When the exchange energy $E_x$ of an insulator is summed on an $N\times N\times N$ k-point grid, the Coulomb divergence at $\mathbf p=0$ is usually tamed by subtracting a Gaussian $e^{-\alpha p^2}$, whose integral is known, and omitting the origin. The width $\alpha$ is a numerical device and should not matter. The figure tests this for H$_2$ molecules on a model tetragonal lattice (cell volume $\Omega=80$ Å$^3$), in minimal-basis Hartree–Fock with intermolecular overlap neglected. Errors are measured against the model's own analytic $E_x$.

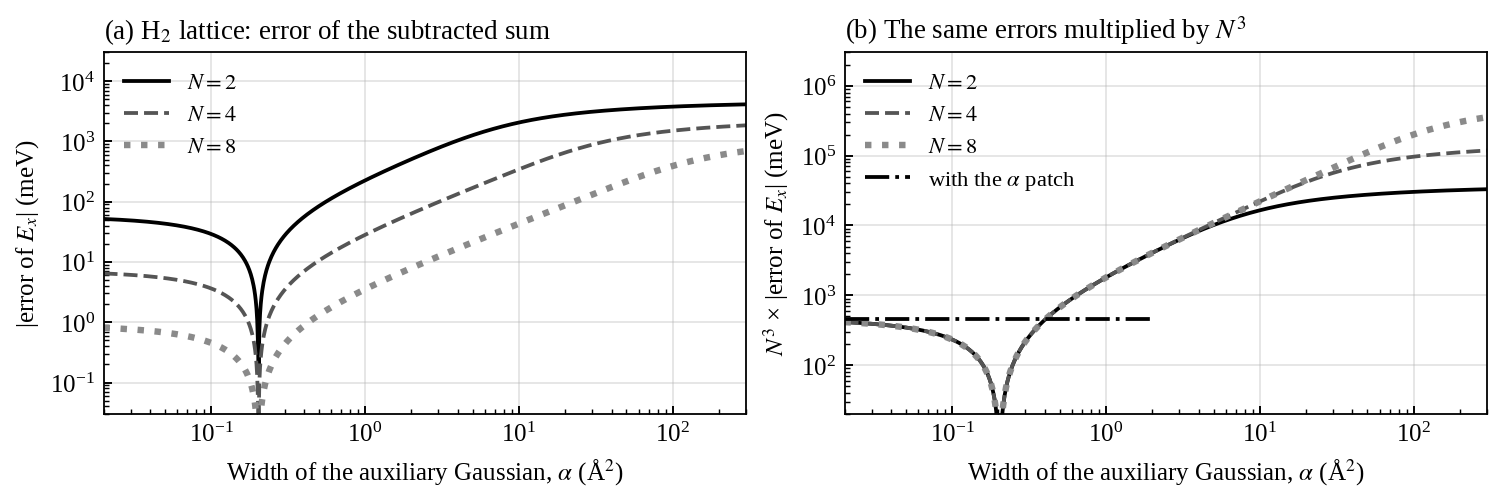

In panel (a) every grid has a sharp minimum at the same width, $\alpha\approx0.20$ Å$^2$. It is tempting to call this the optimal Gaussian. Panel (b) shows what it is. Multiplied by $N^3$, the three curves coincide until the Gaussian becomes too wide for the supercell, and their common part is the modulus of a straight line:

$$N^3\,\delta E_x\simeq k\alpha-b,\qquad k=\frac{4\pi e^2}{\Omega}=\frac{4\pi\times14.40}{80}\approx2.26\ \text{eV Å}^{-2}.$$

The term $k\alpha$ is the Gaussian's share of the omitted point. The constant $b$ belongs to the crystal: it combines the spread of the exchange hole with the interaction between the hole's quadrupole and its periodic images. The dip is therefore a change of sign, and its position gives $b\approx2.26\times0.20\approx0.45$ eV.

The dash-dotted line checks this value. It shows the error after the known term $k\alpha$ has been put back, the "$\alpha$ patch", so its height should be $b$, and it does lie slightly above 450 meV. The unpatched curves approach the same height at the left edge, where $k\alpha$ fades away. They cross the line again near 0.4 Å$^2$, twice the dip position, because $|k\alpha-b|=b$ at $\alpha=2b/k$. Between zero and that crossing, a correct correction makes the result worse: it removes one of two errors that were partly cancelling.

Could the dip still be used without knowing the exact energy? Yes: choose $\alpha$ so that grids $N$ and $N/2$ give the same signed $E_x$. Since their $N^{-3}$ errors differ by a factor of eight, they can agree at this order only if $k\alpha=b$. But the Richardson combination

$$E_{\rm ext}=\frac{8E_N-E_{N/2}}{7}$$

equals the common value whenever $E_N=E_{N/2}$, and $k\alpha$ cancels from it at any other width too. Tuning $\alpha$ until two grids agree is thus extrapolation carried out by hand, and the search for the width is unnecessary.

This freedom ends where the curves in panel (b) fan out. $N=2$ leaves the common curve near 5–10 Å$^2$, and $N=4$ at a width about four times larger, as expected if $\sqrt\alpha$ must stay small compared with the supercell. In the extrapolation, the smaller grid sets that limit.